SOLUTION KEY: Equal well frequencies in the biased instanton gas

Question. A particle of mass m moves in V(x) = V₀(x²/a² − 1)² + εx/(2a), with ε > 0. The instanton gas gives E∓ = ħω/2 ∓ ½√(ε² + Δ₀²), with Δ₀ = 2ħK. Find where equal well frequencies are assumed, derive the first correction in ħω/V₀ when they are not, and evaluate it for a model proton with two sites in a gate oxide.

Premises. Kinks are independent and of zero duration, and each contributes a factor K > 0, held at its ε = 0 value. L is the lower well (x ≈ −a) and R the upper. Well energies are kept to first order in ε, and ω² = 8V₀/(ma²) is the value at ε = 0.

(a) Where the assumption enters

A dwell of imaginary time τ in well j has weight exp(−λⱼτ), where
λ_L = ω_L/2 − ε/(2ħ), λ_R = ω_R/2 + ε/(2ħ).
Setting ω_L = ω_R = ω lets exp(−ωT/2) be taken out of every term for total time T, leaving the weights exp(±ετ/(2ħ)). This is the assumption.

Without it, the Laplace transform of the L-to-L amplitude is a geometric series:
Σₙ K²ⁿ / [(s+λ_L)ⁿ⁺¹(s+λ_R)ⁿ] = (s+λ_R) / [(s+λ_L)(s+λ_R) − K²].
The poles s = −E/ħ give
E∓ = ħ(λ_L+λ_R)/2 ∓ ½√(b² + Δ₀²),
b = ħ(λ_R−λ_L) = ε + ħ(ω_R−ω_L)/2.

At long T the amplitude decays as exp(−E₋T/ħ), so ∂E₋/∂(ħλⱼ) is the fraction of time spent in well j. The ground-state population difference is therefore
P = P_L − P_R = b/√(b² + Δ₀²).

(b) First correction

The bias adds a slope ε/(2a). Dividing by the curvature 8V₀/a² shifts both minima by −εa/(16V₀). Since V″ = V₀(12x²/a⁴ − 4/a²), the curvatures become (8V₀/a²)[1 ∓ 3ε/(16V₀)], upper sign for R. Hence
ω_R = ω[1 − 3ε/(32V₀)], ω_L = ω[1 + 3ε/(32V₀)],
b = ε(1 − r), r = 3ħω/(32V₀).

The mean zero-point energy stays ħω/2. To first order in r, the gap G = √(b² + Δ₀²) and P change by
δG = −rε²/√(ε² + Δ₀²),
δP = −rεΔ₀²/(ε² + Δ₀²)^(3/2).

The fraction r does not contain ε. Making ε/(ħω) smaller therefore does not reduce the relative error in the bias; a larger V₀/(ħω) does.

(c) Size for the model proton

Assumed parameters: V₀ = 0.5 eV and a = 0.5 Å. The given bias is ε = 0.2 meV. Then ħω = 258 meV and r = 0.0483. Diagonalising the unbiased Hamiltonian on a grid gives the lowest splitting Δ₀ = 0.0659 meV, which fixes K.

Equal frequencies: G = 0.2106 meV, P = 0.9498.
Correction: δG = −0.00918 meV, δP = −0.00449.
Corrected: G = 0.2014 meV, P = 0.9453.

Check: diagonalising the full biased Hamiltonian gives G = 0.2003 meV, closer to the corrected gap than to the uncorrected one.

The relative reduction of the gap grows with ε while that of P falls, and the two cross at ε = Δ₀; the reduction of the effective bias stays at 4.83 percent throughout. The curves show the first-order corrections, each relative to its equal-frequency value, with V₀ = 0.5 eV and a = 0.5 Å held fixed.

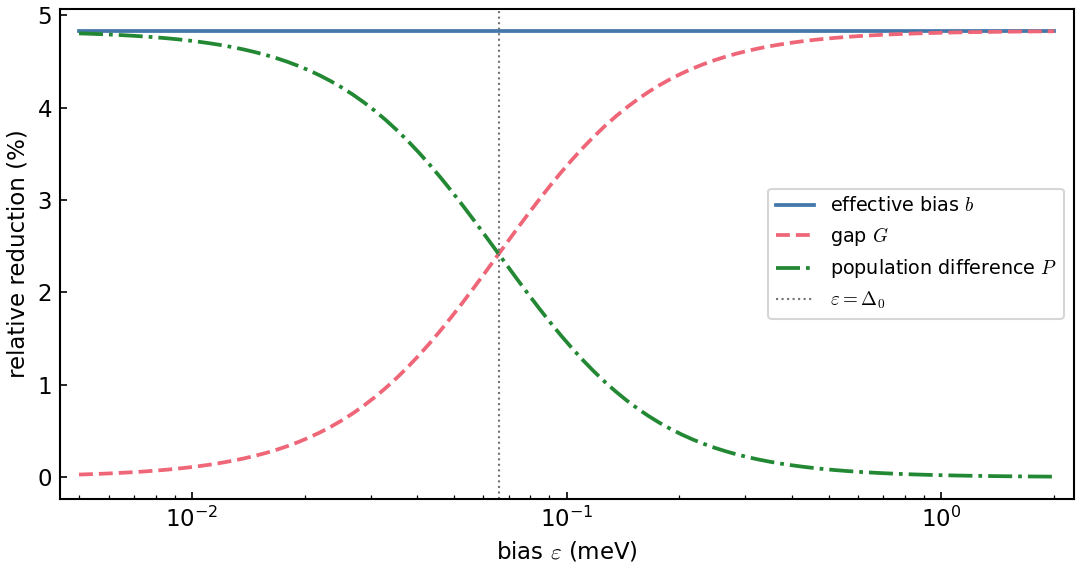

Answer: unequal zero-point energies reduce the effective bias by 4.83 percent and the gap by 4.36 percent in this model.